\section*{Anisotropy decay of a symmetric-top rotor: limits and scaling}

\textbf{Problem.} A rigid fluorophore has rotational diffusion coefficients $D_\parallel$ about its symmetry axis and $D_\perp$ about the perpendicular axes. Find the scaling variables, limits and crossovers of its fluorescence anisotropy, and evaluate them for a model of perylene in glycerol.

\subsection*{(a) Decay law}

Independent, isotropically oriented molecules absorb a weak, instantaneous pulse polarised along $z$. The excited state has one orientation-independent lifetime $\tau$. The unit absorption and emission dipoles $\mathbf u_a,\mathbf u_e$ are fixed in the body at polar angles $a,e$ and relative azimuth $\phi$. For emitted intensities $I_z,I_x$ polarised along $z,x$, photoselection gives
\begin{equation}
r=\frac{I_z-I_x}{I_z+2I_x}=\frac25\bigl\langle P_2\bigl(\mathbf u_a(0)\cdot\mathbf u_e(t)\bigr)\bigr\rangle,\qquad P_2(y)=\frac{3y^2-1}{2}.
\end{equation}
Orientations relax under the operator $D_\perp\mathbf L^2+(D_\parallel-D_\perp)L_3^2$, where $\mathbf L$ is the dimensionless angular momentum and $3$ labels the symmetry axis. Its rank-two eigenvalues are $6D_\perp+m^2(D_\parallel-D_\perp)$. The addition theorem splits $P_2$ into parts with $|m|=0,1,2$, each decaying at its own rate:
\begin{equation}
r=A_0e^{-6D_\perp t}+A_1e^{-(5D_\perp+D_\parallel)t}+A_2e^{-(2D_\perp+4D_\parallel)t},
\end{equation}
\begin{equation}
\begin{aligned}
A_0&=\tfrac25P_2(\cos a)P_2(\cos e),\\
A_1&=\tfrac3{10}\sin2a\,\sin2e\,\cos\phi,\\
A_2&=\tfrac3{10}\sin^2a\,\sin^2e\,\cos2\phi.
\end{aligned}
\end{equation}

\subsection*{(b) Dimensional analysis}

The quantities $t,\tau,D_\perp,D_\parallel$ share one base dimension, time, and form three groups:
\begin{equation}
x=6D_\perp t,\qquad s=6D_\perp\tau,\qquad \kappa=D_\parallel/D_\perp.
\end{equation}
For friction proportional to the viscosity $\eta$, the Einstein relation at temperature $T$ gives $6D_\perp=k_BT/(\eta V)$, which defines an effective volume $V$. Taking $V$ and $\kappa$ constant, all decays coincide when plotted against $Tt/\eta$.

For in-plane dipoles, $a=e=\pi/2$, the amplitude $A_1$ vanishes and
\begin{equation}\label{eq:plane}
r=\frac1{10}\left(e^{-x}+3c\,e^{-qx}\right),\qquad c=\cos2\phi,\qquad q=\frac{1+2\kappa}{3}.
\end{equation}

\subsection*{(c) Short and long times}

For $\max(1,q)\,x\ll1$, expanding \eqref{eq:plane} gives
\begin{equation}
10r=1+3c-(1+3cq)x+O(x^2).
\end{equation}
Parallel dipoles ($c=1$) start at $2/5$ with slope $dr/dt=-\tfrac65(D_\perp+D_\parallel)$. Perpendicular dipoles ($c=-1$) start at $-1/5$ with slope $\tfrac65D_\parallel$, independent of $D_\perp$.

At long times the slower term dominates. For $\kappa>1$ it is $e^{-x}/10$, with relative correction $3c\,e^{-(q-1)x}$. For $\kappa<1$ and $c\ne0$ it is $3c\,e^{-qx}/10$, with relative correction $e^{-(1-q)x}/(3c)$. The terms have equal magnitude at
\begin{equation}
t_\times=\frac{\ln(3|c|)}{4(D_\parallel-D_\perp)},
\end{equation}
which is positive when $(\kappa-1)(3|c|-1)>0$. For $\kappa>1$ and $c<-1/3$, the anisotropy rises through zero at $t_\times$. Setting $dr/dx=0$ locates the subsequent maximum:
\begin{equation}\label{eq:peak}
x_m=\frac{\ln(3|c|q)}{q-1},\qquad r_m=\frac1{10}\left(1-\frac1q\right)e^{-x_m}.
\end{equation}

\subsection*{(d) Ratio of diffusion coefficients}

\emph{Slow spinning.} For $\kappa x\ll1$, writing $qx=x/3+2\kappa x/3$ gives
\begin{equation}
10r=e^{-x}+3c\,e^{-x/3}\left[1-\tfrac23\kappa x+O(\kappa^2x^2)\right].
\end{equation}
Tumbling thus relaxes both terms even without spinning.

\emph{Nearly isotropic diffusion.} With $\delta=q-1=\tfrac23(\kappa-1)$ and $|\delta|x\ll1$,
\begin{equation}
10r=e^{-x}\left[1+3c-3c\,\delta x+O(\delta^2x^2)\right].
\end{equation}
A single exponential remains at $\delta=0$, and $|t_\times|$ grows as $1/|\delta|$ at fixed $D_\perp$.

\emph{Fast spinning.} For $q\gg1$, the window $1/q\ll x\ll1$ holds a plateau at $1/10$, independent of $\phi$:
\begin{equation}
10r=1-x+3c\,e^{-qx}+O(x^2).
\end{equation}
The maximum \eqref{eq:peak} approaches this plateau from below:
\begin{equation}
10r_m=1-\frac{1+\ln(3|c|q)}{q}+O\!\left(\frac{\ln^2q}{q^2}\right).
\end{equation}

\subsection*{(e) Dipole angles}

A small offset $\psi$ from $\phi=0$ (upper sign) or $\phi=\pi/2$ (lower sign) gives $c\simeq\pm(1-2\psi^2)$ and shifts $r$ by $\mp\tfrac35\psi^2e^{-qx}$. Between these limits $r(0)$ changes sign at $c=-1/3$, that is, $\phi=54.7^\circ$.

Small tilts, $a=\pi/2-\alpha$ and $e=\pi/2-\epsilon$, enter at second order:
\begin{equation}
A_0\simeq\frac{1-3(\alpha^2+\epsilon^2)}{10},\qquad
A_1\simeq\frac65\alpha\epsilon\cos\phi,\qquad
A_2\simeq\frac{3c}{10}(1-\alpha^2-\epsilon^2).
\end{equation}
The third exponential therefore requires both dipoles to leave the plane.

\subsection*{(f) Steady state}

Continuous excitation averages \eqref{eq:plane} over the excited-state decay:
\begin{equation}\label{eq:steady}
\bar r=\frac1\tau\int_0^\infty r\,e^{-t/\tau}\,dt=\frac1{10}\left(\frac1{1+s}+\frac{3c}{1+qs}\right).
\end{equation}
The two terms halve at the crossovers $s=1$ and $s=1/q$. Geometric series give the outer regimes:
\begin{equation}\label{eq:small}
10\bar r=1+3c-(1+3cq)s+O(s^2),\qquad \max(1,q)\,s\ll1,
\end{equation}
\begin{equation}\label{eq:large}
10\bar r=\frac{1+3c/q}{s}-\frac{1+3c/q^2}{s^2}+O(s^{-3}),\qquad \min(1,q)\,s\gg1.
\end{equation}
For $c=-1$, the average vanishes when $1+qs=3(1+s)$, or
\begin{equation}
s_0=\frac{3}{\kappa-4}.
\end{equation}
For perpendicular dipoles, a sign change in time thus requires $\kappa>1$, whereas a sign change with viscosity requires $\kappa>4$.

\subsection*{(g) Numbers}

Represent perylene in glycerol at $T=300$~K by an oblate rotor with in-plane dipoles and the assumed parameters $\eta=1$~Pa\,s, $V=0.3$~nm$^3$, $\kappa=10$ and $\tau=5$~ns. The results belong to this model.

The decay times are $1/(6D_\perp)=72.4$~ns and $1/(2D_\perp+4D_\parallel)=10.3$~ns. For perpendicular dipoles, $r$ crosses zero at 13.3~ns and peaks at 36.8~ns with $r_m=0.0516$.

The table evaluates \eqref{eq:steady} at this viscosity and two further assumed ones. The expansion is \eqref{eq:small} in the first two rows and \eqref{eq:large} in the last.

\begin{center}
\begin{tabular}{ccccc}
$\eta$ (Pa\,s) & $s$ & $\bar r$, $c=1$ & expansion, $c=1$ & $\bar r$, $c=-1$\\
\hline
10 & 0.00690 & 0.385 & 0.385 & −0.187\\
1 & 0.0690 & 0.296 & 0.248 & −0.109\\
0.01 & 6.90 & 0.0187 & 0.0185 & 0.00657
\end{tabular}
\end{center}

The crossovers $s=1/q$ and $s=1$ lie at 0.483 and 0.0690~Pa\,s. For perpendicular dipoles, $\bar r$ is positive below $\eta_0=k_BT\tau/(Vs_0)=0.138$~Pa\,s and negative above it.

The steady-state anisotropy $\bar r$ is plotted against viscosity for parallel and perpendicular dipoles, with the two crossovers marked and $T=300$~K, $V=0.3$~nm$^3$, $\kappa=10$ and $\tau=5$~ns held fixed. At high viscosity the curves approach the initial values $2/5$ and $-1/5$, while at low viscosity both vanish in proportion to $\eta$. The parallel curve rises monotonically, whereas the perpendicular one passes through a shallow positive maximum before changing sign at $\eta_0$, which here lies between the crossovers.

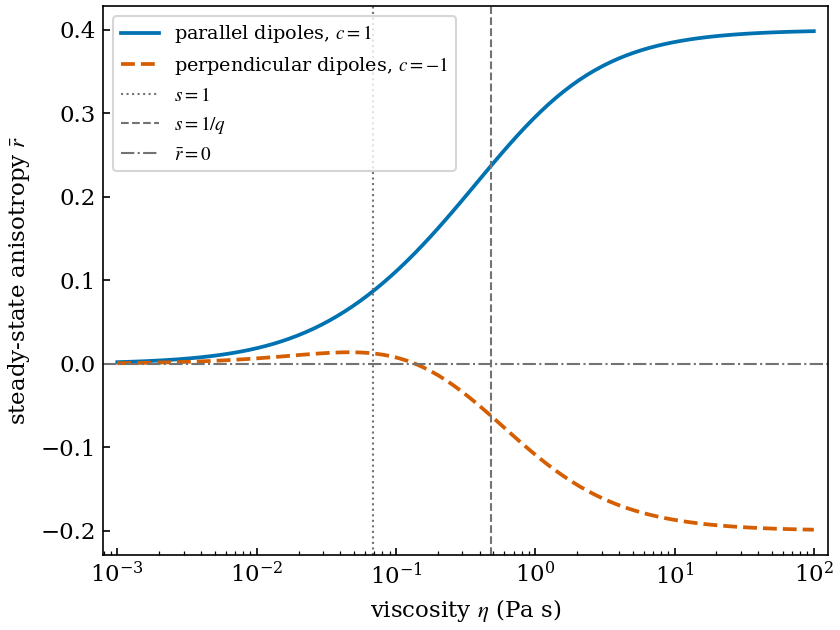

